## Response of a quartic soft mode

**The identity.** For $S=\int dt\,[m\dot x^2/2-V(x)]$, write $\langle F\rangle=\int\mathcal Dx\,F e^{iS/\hbar}$ with fixed endpoints $x_i,x_f$. A shift $x\to x+\eta$, with $\eta=0$ at the ends, translates each variable of the time-sliced integral and leaves its value unchanged. First order in $\eta$ gives the Schwinger–Dyson identity

$$\Big\langle\frac{\delta F}{\delta x(t)}\Big\rangle=-\frac i\hbar\Big\langle F\frac{\delta S}{\delta x(t)}\Big\rangle,\qquad \frac{\delta S}{\delta x}=-m\ddot x-V'(x).$$

Insertions represent time-ordered ($\mathcal T$) products, with time derivatives outside the ordering. The choice $F=1$ gives Ehrenfest's theorem, and $F=x(s)$ produces a contact term:

$$\langle m\ddot x+V'(x)\rangle=0,\tag{1}$$

$$m\,\partial_t^2\langle\mathcal T x(t)x(s)\rangle+\langle\mathcal T V'(x(t))\,x(s)\rangle=-i\hbar\,\delta(t-s)\langle1\rangle.\tag{2}$$

Integrating the endpoints with weight $\langle x_i|\rho U^\dagger|x_f\rangle$, where $U$ is the evolution operator, yields averages in the state $\rho$, with $\langle1\rangle=1$.

**Model.** Represent the soft mode of SrTiO₃ by one independent coordinate per cell of volume $a^3$, in thermal equilibrium, with $V=\kappa x^2/2+\lambda x^4/4-qEx$ in the macroscopic field $E$. Assume $m=$ 50 amu, $q=$ 8 $e$ and, before any change, $\kappa=0$. Assume also that averages factorize as for a Gaussian of variance $\sigma^2$.

Then $\langle x^3\rangle=3\sigma^2\langle x\rangle$ to first order in a static $E$, and (1) gives $C\langle x\rangle=qE$ with stiffness $C=\kappa+3\lambda\sigma^2$. The mode's susceptibility is

$$\chi=\varepsilon-\varepsilon_\infty=\frac{q^2}{\varepsilon_0a^3C}.$$

At $E=0$, equation (2) for $G(\tau)=\langle\mathcal Tx(\tau)x(0)\rangle$ becomes $m\ddot G+CG=-i\hbar\delta(\tau)$. Hence $G=Ae^{-i\Omega|\tau|}+Be^{i\Omega|\tau|}$ with $\Omega=\sqrt{C/m}$. The contact term fixes $A-B=\hbar/2m\Omega$, and Boltzmann weights give $B/A=e^{-2u}$ with $u=\hbar\Omega/2k_BT$. Since $\sigma^2=A+B$,

$$C=\kappa+3\lambda\sigma^2,\qquad\sigma^2=\frac{\hbar\coth u}{2m\Omega}=\frac{k_BT}{C}\,u\coth u.\tag{3}$$

Take the compiled values $a=$ 3.905 Å (Zhang 2017) and $\varepsilon=$ 310 (Hong 2013), both for room temperature, here 300 K, and $\varepsilon_\infty=$ 5.2 (Pishtshev 2010). They give $C=$ 0.638 eV/Å² and $\lambda=$ 5.21 eV/Å⁴. With this $\lambda$, $C=$ 0.172 eV/Å² at $T=0$. These results and those below are the model's.

**Question.** How does $\chi$ respond to separate changes of 10%: a larger $m$, a larger $\lambda$, a lower $T$, or $\kappa$ raised by that fraction of the unperturbed $C$?

**Reasoning.** Because $\sigma^2$ falls with $C$, whatever raises $\kappa+3\lambda\sigma^2$ at fixed $C$ stiffens the mode and lowers $\chi$. Raising $\kappa$ or $\lambda$ therefore lowers $\chi$. Cooling reduces $\coth u$, and a heavier mass reduces $u\coth u$, so both raise $\chi$.

For $u\to0$, equation (3) with $\kappa=0$ gives $\chi\propto(\lambda T)^{-1/2}$, and the mass drops out. At $T=0$, $B$ vanishes and the contact term sets the variance, giving $\chi\propto m^{1/3}\lambda^{-2/3}$. The mass should thus matter more in the cold.

**Calculation.** Define $\gamma=d\ln(u\coth u)/d\ln u=1-2u/\sinh2u$. Then

$$d\ln\sigma^2=(1-\gamma)\,d\ln T-\tfrac\gamma2\,d\ln m-\big(1-\tfrac\gamma2\big)\,d\ln C.$$

At $\kappa=0$, $d\ln C=d\kappa/C+d\ln\lambda+d\ln\sigma^2$, so

$$d\ln\chi=\frac{\gamma\,d\ln m-2\,d\ln\lambda-2\,d\kappa/C-2(1-\gamma)\,d\ln T}{4-\gamma}.\tag{4}$$

Here $\gamma=$ 0.0132 at 300 K and $\gamma=1$ at $T=0$. The table gives the percentage change of $\chi$, from the linear estimate (4) and from solving (3) anew.

| Change | 300 K, (4) | 300 K, (3) | $T=0$, (4) | $T=0$, (3) |
|---|---|---|---|---|
| $m$ up | +0.0331 | +0.0301 | +3.33 | +3.23 |
| $\lambda$ up | −5.02 | −4.67 | −6.67 | −6.16 |
| $\kappa$ up | −5.02 | −4.89 | −6.67 | −6.35 |
| $T$ down | +4.95 | +5.35 | – | – |

Every sign agrees with the reasoning, and the mass effect is 107 times larger at $T=0$.

Temperature is varied in the plot, which shows the change of $\chi$ from (3) for the separate 10% increases of $m$, $\lambda$ and $\kappa$ (the last relative to the unperturbed $C$ at each $T$), starting always from the same $m$ and $\lambda$ and from $\kappa=0$. The mass effect stays near 3.23% in the cold and fades toward zero as $T$ rises through about $\hbar\Omega/2k_B=$ 22 K, with $\Omega$ taken at $T=0$. The effects of $\lambda$ and $\kappa$ weaken only moderately up to 300 K.

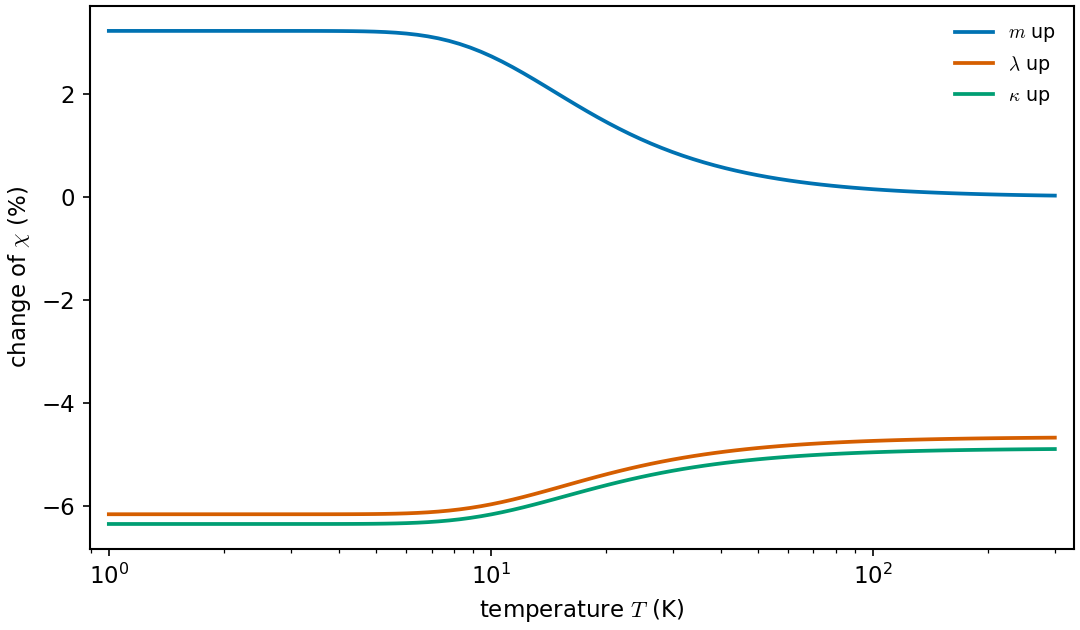

The $m$ and $\lambda$ entries of the last column hold without Gaussian factorization. Measuring $x$ in units of $\ell=(\hbar^2/m\lambda)^{1/6}$ turns the Hamiltonian at $\kappa=E=0$ into $\lambda\ell^4$ times a parameter-free operator, so the ground state has $\chi\propto\ell^2/(\lambda\ell^4)\propto m^{1/3}\lambda^{-2/3}$.